GEL-POINT DELAY BY CAGE AND RING FORMATION

1. What I count

The unit is methyltrimethoxysilane, CH₃Si(OCH₃)₃. I let its three methoxy groups hydrolyse and condense to Si–O–Si bridges, and I leave the methyl group out of the count. The functionality is therefore f = 3. I keep f general, with f ≥ 3, as far as the algebra allows.

Conventions:

- p is the conversion: the fraction of all f groups per unit that have become ends of bridges. Methoxy and silanol groups both count as free.
- A bridge is wasted if, at the moment it formed, both its ends already belonged to the same finite molecule. It closes a ring or a cage face and adds no unit to the molecule. All other bridges are extending.
- w is the fraction of reacted groups that are ends of wasted bridges, accumulated from the start up to conversion p.
- a = p(1 − w) is the fraction of all groups that are ends of extending bridges.

Deleting every wasted bridge leaves each molecule connected, because its ends were connected before it formed. So a carries the connectivity, while p counts the chemistry.

"Random" has a definite meaning here: each group is an extending end with probability a, independently of the other groups on its unit, and its partner is a randomly chosen extending end in an infinite batch.

The result I want is

p_c = 1/((f − 1)(1 − w)),

with no gel at any conversion if w stays at a constant value w ≥ (f − 2)/(f − 1).

2. Route one: does a branch die out?

I stand on a unit and look outward through one of its groups. Let v be the probability that what I find there is finite. There are two ways for this to happen:

- the group is not an extending end, with probability 1 − a;
- it is one, and all f − 1 other groups of the unit on the far side lead to finite branches, with probability a v^(f−1).

Hence

v = F(v), F(v) = 1 − a + a v^(f−1).

v = 1 is a root for every a. I need to know when a smaller one takes over. Let v_n be the probability that the branch has ended within n generations. Then v₀ = 0 and v_(n+1) = F(v_n). F increases with v, so the sequence rises and converges to the smallest root in [0, 1]. That root is the v I want.

Now set h(v) = F(v) − v. Then

h(0) = 1 − a ≥ 0,
h(1) = 0,
h′(1) = (f − 1)a − 1,

and h is strictly convex on (0, 1) for f ≥ 3 and a > 0.

Case (f − 1)a > 1. The slope at v = 1 is positive, so h is negative just below 1. Since h(0) ≥ 0, there is a root below 1. Infinite branches have positive probability.

Case (f − 1)a ≤ 1. A strictly convex curve lies above its tangent at v = 1, so for v < 1

h(v) > h′(1)(v − 1) ≥ 0.

There is no root below 1. Every branch is finite with probability one. (For a = 0 this is immediate.)

The threshold is (f − 1)a = 1. Putting in a = p(1 − w),

p_c = 1/((f − 1)(1 − w)).

Conversion cannot exceed 1. A gel needs (f − 1)p(1 − w) > 1 for some p ≤ 1, which at constant w requires (f − 1)(1 − w) > 1, or

w < (f − 2)/(f − 1).

At equality the threshold sits at p = 1, and the second case above says that the gel fraction is still zero there.

The gel fraction comes with the same algebra. A unit belongs to the gel if at least one of its f groups leads to an infinite branch, so G = 1 − v^f. For f = 3 the equation factorises:

a v² − v + 1 − a = (v − 1)(a v − (1 − a)) = 0.

Above threshold v = (1 − a)/a, and

G = 1 − ((1 − a)/a)³.

Below threshold I can also get the mean size. Let T be the mean number of units found through one group. The group is extending with probability a; it then yields one unit and f − 1 further branches:

T = a(1 + (f − 1)T), so T = a/(1 − (f − 1)a).

The mean size of the molecule that contains a randomly chosen unit is

X = 1 + fT = 1 + f a/(1 − (f − 1)a).

It diverges at the same threshold. I keep this expression for comparison with route two.

3. Route two: rate equations for the moments

Here I draw no tree. I follow the population of molecules as groups react and ask when its mean size diverges.

A molecule has s free groups and m units. Per unit of the batch, let

M₁ = Σ s, M₂ = Σ s²,

summed over molecules. If I pick a free group at random, its molecule has on average

μ = M₂/M₁ free groups

and

m̄ = (Σ s m)/M₁ units.

At the start μ = f and m̄ = 1. The free groups are counted by M₁ = f(1 − p).

Let ω(p) be the share of wasted ends among the groups that react between p and p + dp. Integrating from zero conversion gives

a = p(1 − w) = ∫₀^p (1 − ω) dp′, so da/dp = 1 − ω.

So w need not be constant during the reaction.

Extending event. Two free groups are drawn at random and joined. In an infinite batch of finite molecules they belong to different molecules. The product has s + s′ − 2 free groups. The change of M₂ is

(s + s′ − 2)² − s² − s′² = 2ss′ − 4(s + s′) + 4,

whose average is 2μ² − 8μ + 4. The change of Σ s m is

(s + s′ − 2)(m + m′) − sm − s′m′ = sm′ + s′m − 2(m + m′),

whose average is 2(μ − 2)m̄.

Wasted end. One free group, drawn at random, is struck off its molecule: s becomes s − 1. The average change of M₂ is −2μ + 1, and that of Σ s m is −m̄.

Per reacted group there are (1 − ω)/2 extending events, because each uses two groups, and ω wasted ends. M₁ falls by one. The change of M₂ per reacted group is

(1 − ω)(μ² − 4μ + 2) + ω(1 − 2μ).

Since μ = M₂/M₁, the rate of change of μ times M₁ is this expression plus μ. The sum factorises:

(1 − ω)μ² − (3 − 2ω)μ + 2 − ω = (μ − 1)((1 − ω)(μ − 1) − 1).

Let ν = μ − 1. This is the mean number of other free groups on the molecule of a random free group. With f dp reacted groups per unit and M₁ = f(1 − p),

(1 − p) dν/dp = ν((1 − ω)ν − 1), ν(0) = f − 1.

The substitution u = 1/ν makes it linear:

(1 − p) du/dp = u − (1 − ω),

which is the same as

d[(1 − p)u]/dp = −(1 − ω) = −da/dp.

Integrating from p = 0, where u = 1/(f − 1),

(1 − p)u = 1/(f − 1) − a,

ν = (f − 1)(1 − p)/(1 − (f − 1)a).

Next the mass. The same bookkeeping for m̄ gives

(1 − p) dm̄/dp = (1 − ω)ν m̄.

Inserting ν, the factor 1 − p cancels:

d(ln m̄)/da = (f − 1)/(1 − (f − 1)a), so m̄ = 1/(1 − (f − 1)a).

Finally X = Σ m², taken per unit of the batch, is the mean size of the molecule of a random unit. A joining event adds twice the product mm′, on average twice m̄². There are f(1 − ω)dp/2 = f da/2 such events per unit, hence

dX/da = f m̄² = f/(1 − (f − 1)a)².

With X = 1 at a = 0,

X = 1 + f a/(1 − (f − 1)a).

The mean size diverges when (f − 1)a = 1, that is when (f − 1)p(1 − w) = 1. This is p_c again. If w is constant and w > (f − 2)/(f − 1), the denominator stays positive up to p = 1 and X stays finite. At equality the denominator is 1 − p, so X diverges as p approaches 1 and at no earlier conversion.

X agrees with route one as a function of a, so the two routes share the whole approach to the gel point as well as its position.

4. Numbers for the trifunctional unit

For f = 3 the formulas become p_c = 1/(2(1 − w)), with the limit w = 1/2. The loop fractions below are assumed parameters of the model.

How far can loops push back the gel point before no gel forms at all? The plot shows p_c against w for f = 3, with w held constant during the reaction. The curve rises ever more steeply from p_c = 1/2 without loops and meets full conversion at w = 1/2; beyond this limit the formula asks for a conversion above 1, which the batch cannot reach.

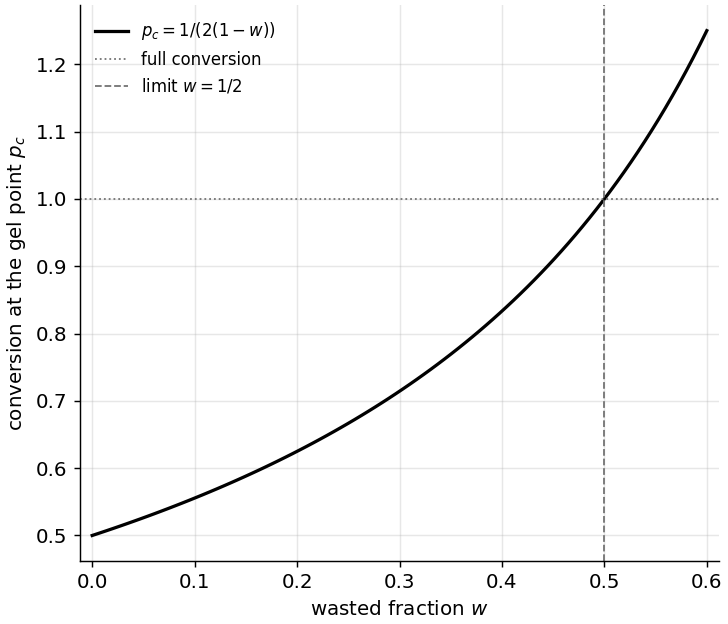

Without loops: p_c = 0.500.

With an assumed w = 0.3: p_c = 0.714. At a conversion of 0.9, with the same w, I get a = 0.630 and a gel fraction G = 0.797.

With an assumed w = 0.6: the limit is passed, and even at p = 1 the mean size is finite, X = 7 units.

There is a second way to read the limit. While all molecules are finite, a molecule of n units has n − 1 extending bridges. There are fa/2 extending bridges per unit, so there are 1 − fa/2 molecules per unit, and the number-average size is 1/(1 − fa/2). For f = 3 and a = 1/2 this equals 4. In the random model, loops delay the gel point in conversion, but the number-average size at the gel point stays at four units.

5. What each route assumes

Both routes take equal reactivity of all free groups, an infinite batch, and wasted ends spread at random over the groups. They use these premises differently.

Route one assumes:

- the f groups of a unit are extending ends independently, each with probability a;
- the extending bridges form a tree as seen from any unit, so that different branches do not meet again;
- nothing about the order in which bridges formed. It needs the value of a at the conversion of interest.

For the gel fraction it needs one more convention: a bridge formed with both ends already in the gel counts as extending. The wasted fraction w then refers to loops closed in finite molecules.

Route two assumes:

- mass action: an extending event joins two free groups drawn at random;
- a wasted end is struck off a molecule drawn in proportion to its free groups, and the other end of the same wasted bridge is drawn afresh. A real loop takes both ends from one molecule, so this is where the random-waste premise enters;
- all molecules are finite, so the equations hold up to the gel point. The gel fraction lies outside this route.

The shared premise can be tested on a cage. Take the cube (CH₃SiO₃/₂)₈: eight units, 12 bridges, all 24 groups reacted. Seven bridges suffice to connect eight units, so five are wasted and w = 0.417. For a batch made of closed cubes alone, p = 1 and a = 0.583. This exceeds 1/2, and the random formula would announce a gel. There is none, since no cube is joined to another. The wasted ends are not spread at random: they are gathered in molecules that have no free group left.

A mixture shows the size of the effect. Let a share c of the units, with c < 1, sit in closed cubes, and let the rest react at random without loops to a conversion q of their own. The rest gels at 2q = 1, so the overall conversion at the gel point is

p = c + (1 − c)/2 = (1 + c)/2.

The random formula, given the same number of wasted ends, has a = p − 5c/12 and sets a = 1/2, which gives

p = 1/2 + 5c/12.

It puts the gel point too early by c/12. For an assumed c = 0.3 the mixture gels at p = 0.650, while the random formula says 0.625.

So the formula for p_c needs two things from the loops: their number, through w, and their random placement. In this mixture, closed cubes delay the gel point more than the same number of wasted ends placed at random.